# Free-molecular thermophoretic force on a carbon particle in hydrogen

## Statement and conventions

A sphere of radius $a$ is held at rest in a gas at rest. The pressure $p$ is uniform, and the temperature $T$ varies along $z$. The force $F$ is the one that the neutral gas exerts on the sphere, counted positive along $+z$. I want to show, for $a$ much smaller than the mean free path $\lambda$,

$$F=-\frac{32}{15}\,\frac{a^2}{v_{\rm th}}\,\kappa\,\frac{dT}{dz},\qquad v_{\rm th}=\sqrt{\frac{8k_BT}{\pi m}} .$$

Here $m$ is the molecular mass and $\kappa$ is the translational conductivity. It is defined by $q=-\kappa\,dT/dz$, where $q$ is the flux of translational kinetic energy in the resting gas. Heat carried as rotation or vibration is not part of $q$.

I use the speed scale $v_T=\sqrt{2k_BT/m}$, so that $v_{\rm th}=2v_T/\sqrt\pi$, and the scaled velocity $\mathbf u=\mathbf c/v_T$. The number density is $n=p/(k_BT)$. The Maxwellian is

$$f_0=\frac{n}{\pi^{3/2}v_T^3}\,e^{-u^2},$$

and angle brackets with a power of $u$ denote its average per molecule:

$$\langle u^k\rangle=\frac{4}{\sqrt\pi}\int_0^\infty u^{k+2}e^{-u^2}du=\frac{2}{\sqrt\pi}\,\Gamma\!\left(\frac{k+3}{2}\right).$$

The values I need are $\langle u^2\rangle=3/2$, $\langle u^4\rangle=15/4$, $\langle u^6\rangle=105/8$, $\langle u^3\rangle=4/\sqrt\pi$ and $\langle u^5\rangle=12/\sqrt\pi$.

## Route 1: momentum delivered by the distorted distribution

**The distribution.** I take the heat-conducting gas in the one-term Sonine form

$$f=f_0\left[1+B\,u_z\left(u^2-\tfrac52\right)\right],$$

with $B$ small. The correction is odd in $u_z$, so it changes neither density nor temperature. It carries no mean velocity either, because

$$\left\langle u^2\left(u^2-\tfrac52\right)\right\rangle=\frac{15}{4}-\frac{15}{4}=0 .$$

The heat flux fixes $B$. Replacing $u_z^2$ by $u^2/3$ under the angular average, I get

$$q=\int\frac{mc^2}{2}\,c_z f\,d^3c=p\,v_TB\,\frac13\left(\langle u^6\rangle-\tfrac52\langle u^4\rangle\right)=\frac54\,p\,v_TB,$$

and therefore

$$B=\frac{4q}{5\,p\,v_T}.$$

**Incoming momentum.** For $a/\lambda\to0$ the molecules that reach the sphere have the distribution of the gas without the sphere. Molecules with velocity $\mathbf c$ form a parallel beam, which meets the cross-section $\pi a^2$. They arrive at the rate $\pi a^2\,c\,f\,d^3c$, and each brings the momentum $m\mathbf c$. The Maxwellian part cancels by symmetry. What remains is

$$F_{\rm in}=\pi a^2m\int c\,c_z f\,d^3c=\pi a^2\,mnv_T^2\,B\,\frac13\left(\langle u^5\rangle-\tfrac52\langle u^3\rangle\right).$$

The bracket equals $2/\sqrt\pi$, and $mnv_T^2=2p$. Hence

$$F_{\rm in}=\frac{4\sqrt\pi}{3}\,a^2pB=\frac{16\sqrt\pi}{15}\,\frac{a^2q}{v_T}.$$

The incoming-momentum bracket $\langle u^5\rangle-\tfrac52\langle u^3\rangle$ is the area under one of the plotted integrands, and the mean-velocity average $\langle u^2(u^2-\tfrac52)\rangle$ is the area under the other. Both integrands are negative for slow molecules and positive for fast ones, with the change of sign at $u^2=5/2$. For the mean velocity the two parts cancel, but the additional factor $u$ in the momentum gives the fast molecules more weight relative to the slow ones and leaves a positive area.

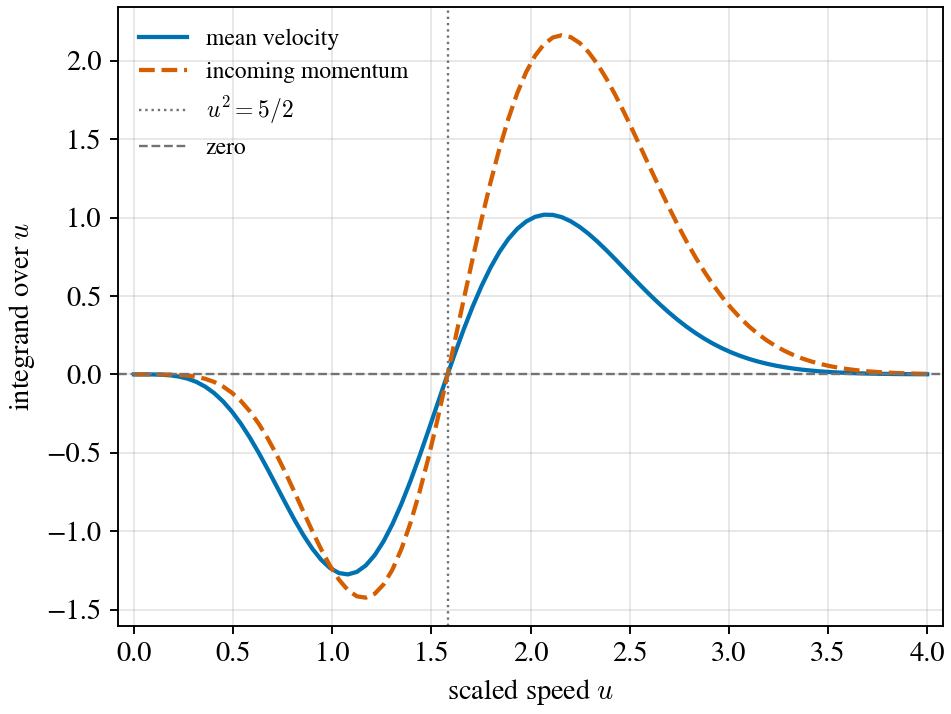

**Outgoing momentum, specular reflection.** Let a molecule strike at angle $\theta$ to the local normal. Its impact parameter is $a\sin\theta$, and its deflection angle is $\chi=\pi-2\theta$. The fraction of a uniform beam between $\theta$ and $\theta+d\theta$ is

$$2\sin\theta\cos\theta\,d\theta=\sin2\theta\,d\theta=\tfrac12\sin\chi\,|d\chi| .$$

This is an isotropic distribution of outgoing directions. The reflected molecules of each beam therefore carry away zero total momentum.

**Outgoing momentum, diffuse reflection.** Now I let the molecules leave as a half-Maxwellian at a surface temperature that is the same all over the sphere. The mean momentum per departing molecule points along the outward normal $\hat{\mathbf n}$ and has the same magnitude everywhere. A net recoil then requires an uneven arrival rate. The distortion contributes to that rate

$$\delta J=-\int_{\mathbf c\cdot\hat{\mathbf n}<0}\mathbf c\cdot\hat{\mathbf n}\;f_0\,B\,u_z\left(u^2-\tfrac52\right)d^3c .$$

The integrand is even under $\mathbf c\to-\mathbf c$, so the half-space integral is half of the full one:

$$\delta J=-\frac{nv_TB}{2}\,\frac{\hat n_z}{3}\left\langle u^2\left(u^2-\tfrac52\right)\right\rangle=0 .$$

The arrival rate is uniform, and the recoil sums to zero over the sphere. A mixture with a fixed diffuse fraction gives zero as well, since both of its parts do.

**Result.** In each of these cases $F=F_{\rm in}$. With $v_T=\sqrt\pi\,v_{\rm th}/2$ and $q=-\kappa\,dT/dz$,

$$F=\frac{32}{15}\,\frac{a^2q}{v_{\rm th}}=-\frac{32}{15}\,\frac{a^2}{v_{\rm th}}\,\kappa\,\frac{dT}{dz}.$$

The force points along the heat flux, from hot to cold.

## Route 2: heat dragged along by moving spheres, then reciprocity

Here I do not calculate the force in a temperature gradient. I solve the reverse problem: spheres move through an isothermal gas, and I ask how much heat flux they set up. Onsager reciprocity turns the answer into the thermophoretic force.

**Reciprocity.** Let $N_p$ identical spheres per volume move with velocity $U$ along $z$. An external force $F_{\rm ext}$ acts on each. A body force on the gas balances the momentum it receives and keeps it at rest, so this body force does no work. The spheres are specular, have no random motion and exchange no internal energy. I treat them as point scatterers of cross-section $\pi a^2$ and work to lowest order in $N_p$. The entropy production per volume is

$$\sigma=q\left(-\frac{1}{T^2}\frac{dT}{dz}\right)+N_pU\,\frac{F_{\rm ext}}{T}.$$

With $X_q=-(dT/dz)/T^2$ and $X_U=F_{\rm ext}/T$, the linear laws are

$$q=L_{qq}X_q+L_{qU}X_U,\qquad N_pU=L_{Uq}X_q+L_{UU}X_U .$$

Both fluxes change sign under time reversal. Without a magnetic field, Onsager's theorem gives $L_{qU}=L_{Uq}$.

In the isothermal case $X_q=0$, and the heat flux per unit particle flux is

$$Q^*\equiv\frac{q}{N_pU}=\frac{L_{qU}}{L_{UU}} .$$

For spheres held at rest in a gradient, $U=0$ requires $X_U=-(L_{Uq}/L_{UU})X_q$. The gas force balances the external one, so

$$F=-F_{\rm ext}=T\,Q^*X_q=-\frac{Q^*}{T}\,\frac{dT}{dz}.$$

It remains to find $Q^*$.

**The heat-flux moment.** I define

$$\Psi(\mathbf c)=\left(u^2-\tfrac52\right)c_z,\qquad M=\int\Psi f\,d^3c .$$

Since the gas has no mean velocity, $q=k_BT\,M$. I assume that collisions between molecules relax this moment at one rate $\nu_q$, whatever produced it:

$$\left(\frac{dM}{dt}\right)_{\rm coll}=-\nu_qM .$$

The body force does not feed $M$. An acceleration $G$ of the molecules produces it at the rate

$$nG\left(\langle u^2\rangle-\tfrac52+\tfrac23\langle u^2\rangle\right)=nG\left(\tfrac32-\tfrac52+1\right)=0 .$$

**Source from the moving spheres.** A molecule approaches a sphere with relative velocity $\mathbf c-\mathbf U$. In scaled form I write $\mathbf w=(\mathbf c-\mathbf U)/v_T$ and $\beta=U/v_T$. Specular reflection keeps $w$ and makes the outgoing direction $\hat{\mathbf e}$ isotropic, by the impact-parameter argument given above. The source is

$$S=N_p\pi a^2\int f_0(\mathbf c)\,v_Tw\left[\overline{\Psi(\mathbf c')}-\Psi(\mathbf c)\right]d^3c,$$

where the bar averages over $\hat{\mathbf e}$ and $\mathbf c'=\mathbf U+v_Tw\,\hat{\mathbf e}$. To first order in $\beta$ the three ingredients are

$$\frac{\overline{\Psi(\mathbf c')}}{v_T}=\beta\left(\tfrac53w^2-\tfrac52\right),$$

$$\frac{\Psi(\mathbf c)}{v_T}=\left(w^2-\tfrac52\right)w_z+\beta\left(w^2-\tfrac52+2w_z^2\right),$$

$$f_0(\mathbf c)=\frac{n}{\pi^{3/2}v_T^3}\,e^{-w^2}\left(1-2\beta w_z\right).$$

The zeroth-order term is odd in $w_z$ and integrates to zero. Collecting the first-order terms and replacing $w_z^2$ by $w^2/3$, I find

$$\beta\left[\tfrac53w^2-\tfrac52-w^2+\tfrac52-\tfrac23w^2+\tfrac23w^2\left(w^2-\tfrac52\right)\right]=\tfrac23\beta\,w^2\left(w^2-\tfrac52\right).$$

The first five terms cancel. The additional factor $w$ comes from the collision rate, so the average needed is $\langle w^5\rangle-\tfrac52\langle w^3\rangle=2/\sqrt\pi$. This gives

$$S=\frac{4\sqrt\pi}{3}\,N_pa^2\,n\,v_TU .$$

The source is positive: the spheres drag a heat flux along their own direction of motion. In the steady state $M=S/\nu_q$, and

$$Q^*=\frac{k_BT\,S}{\nu_qN_pU}=\frac{4\sqrt\pi}{3}\,\frac{a^2\,p\,v_T}{\nu_q}.$$

**Eliminating the relaxation rate.** The same rate determines $\kappa$. At uniform pressure $f_0\propto T^{-5/2}e^{-mc^2/(2k_BT)}$, so

$$\frac{\partial f_0}{\partial z}=f_0\left(u^2-\tfrac52\right)\frac1T\frac{dT}{dz}.$$

Streaming then feeds $M$ at the rate

$$-\int\Psi\,c_z\frac{\partial f_0}{\partial z}\,d^3c=-\frac{nv_T^2}{3T}\left\langle u^2\left(u^2-\tfrac52\right)^2\right\rangle\frac{dT}{dz}=-\frac{5nk_B}{2m}\,\frac{dT}{dz},$$

because the average is $15/4$. Dividing by $\nu_q$ and multiplying by $k_BT$ gives the heat flux, and hence

$$\kappa=\frac{5nk_B^2T}{2m\nu_q}.$$

Putting $1/\nu_q=2m\kappa/(5nk_B^2T)$ into $Q^*$, I obtain

$$Q^*=\frac{8\sqrt\pi}{15}\,\frac{m\,v_T}{k_B}\,a^2\kappa .$$

**Result.** With $mv_T/(k_BT)=2/v_T$,

$$F=-\frac{Q^*}{T}\frac{dT}{dz}=-\frac{16\sqrt\pi}{15}\,\frac{a^2\kappa}{v_T}\,\frac{dT}{dz}=-\frac{32}{15}\,\frac{a^2}{v_{\rm th}}\,\kappa\,\frac{dT}{dz}.$$

This is the same force, including its sign.

## The particle above the hot substrate

I place the substrate at $z=0$ and a colder parallel plate above it at $z=L$. The temperatures are $T_h=$ 900 K and $T_c=$ 300 K, the gap is 30 mm, and the hydrogen pressure is 100 Pa. The carbon particle has a diameter of 50 nm, so $a=$ 25 nm. The molecular mass is 2.016 amu.

For the conductivity I use a model gas of elastic hard spheres with an assumed diameter $d=$ 0.27 nm. The first Chapman–Enskog approximation for this gas is

$$\kappa=\frac{75}{64}\,\frac{k_B}{d^2}\sqrt{\frac{k_BT}{\pi m}} .$$

I also assume that the total conductivity, internal energy included, varies as $\sqrt T$. The gas takes the plate temperatures at the plates, and there is no convection or heat source in the gap. A constant heat flux then makes $T^{3/2}$ linear in $z$. With $r=T_c/T_h$, the midplane values are

$$T_m=T_h\left(\frac{1+r^{3/2}}{2}\right)^{2/3},\qquad \left.\frac{dT}{dz}\right|_m=-\frac{2T_h}{3L}\left(1-r^{3/2}\right)\sqrt{\frac{T_h}{T_m}} .$$

The hard-sphere mean free path is $\lambda=1/(\sqrt2\,\pi d^2n)$. At the midplane of this model I get:

| Quantity | Value |
|---|---|
| temperature $T_m$ | 638 K |
| gradient $dT/dz$ | −19.2 K/mm |
| thermal speed $v_{\rm th}$ | 2590 m/s |
| translational conductivity $\kappa$ | 0.203 W/(m K) |
| mean free path $\lambda$ | 0.272 mm |
| ratio $a/\lambda$ | 9.20 × 10⁻⁵ |
| ratio $\lambda/L$ | 0.00906 |
| distortion amplitude $B$ | 0.0136 |
| force $F$ | 2.01 × 10⁻¹⁵ N |

The radius is less than one thousandth of the mean free path, while the mean free path is less than one fiftieth of the gap. The particle thus sees free-molecular gas, and the gap conducts heat as a continuum.

The force is positive, so it pushes the particle upward, away from the hot substrate. For an assumed particle density of 2000 kg/m³ and a gravitational acceleration of 9.81 m/s², the weight is 1.28 × 10⁻¹⁸ N. The thermophoretic force is 1560 times as large.

Inserting the hard-sphere conductivity into the force law removes both the molecular mass and the explicit temperature:

$$F=-\frac{5}{4\sqrt2}\left(\frac ad\right)^2k_B\,\frac{dT}{dz}.$$

**Pressure.** Neither $\kappa$ nor $v_{\rm th}$ contains $p$ at fixed temperature. The profile between the plates does not contain it either. At fixed plate temperatures the force is therefore independent of pressure, as long as $a\ll\lambda\ll L$. Route 1 shows the cancellation: doubling $p$ halves $B$, and the incoming momentum depends on the product $pB$. In Route 2 the doubled density doubles both the source $S$ and the relaxation rate $\nu_q$, which leaves $Q^*$ unchanged.

## What each route assumes

**Both routes.** The particle is a sphere with $a\ll\lambda$, in a gas at rest with uniform pressure. The response is linear in the temperature gradient. The force is that of the neutral gas alone.

**Route 1.** I assume the one-term form of the distribution. The surface may reflect specularly, or diffusely at a uniform surface temperature, or as a mixture with a fixed diffuse fraction. Reciprocity is not used, and neither is a relaxation rate. The internal energy of the molecules does not enter, because the momentum integral contains their translational velocities alone.

**Route 2.** I assume specular spheres, microscopic reversibility without a magnetic field, and elastic collisions between molecules that relax $M$ at the single rate $\nu_q$. The form of the distorted distribution is not used. The collision integral with the spheres is evaluated in an isothermal Maxwellian.

**How the two closures are related.** The linearised collision operator is self-adjoint with weight $f_0$. If $\Psi$ is its eigenfunction with eigenvalue $-\nu_q$, then every perturbation has its moment $M$ relaxed at the rate $\nu_q$, which is the premise of Route 2. The temperature gradient drives the gas with a source proportional to $f_0\Psi$, so the steady correction to $f_0$ is also proportional to $f_0\Psi$, which is the premise of Route 1. Maxwell molecules, which repel with a force proportional to the inverse fifth power of distance, have this eigenfunction. For the hard-sphere numbers above, the one-term form is an approximation that I adopt in both the conductivity and the force.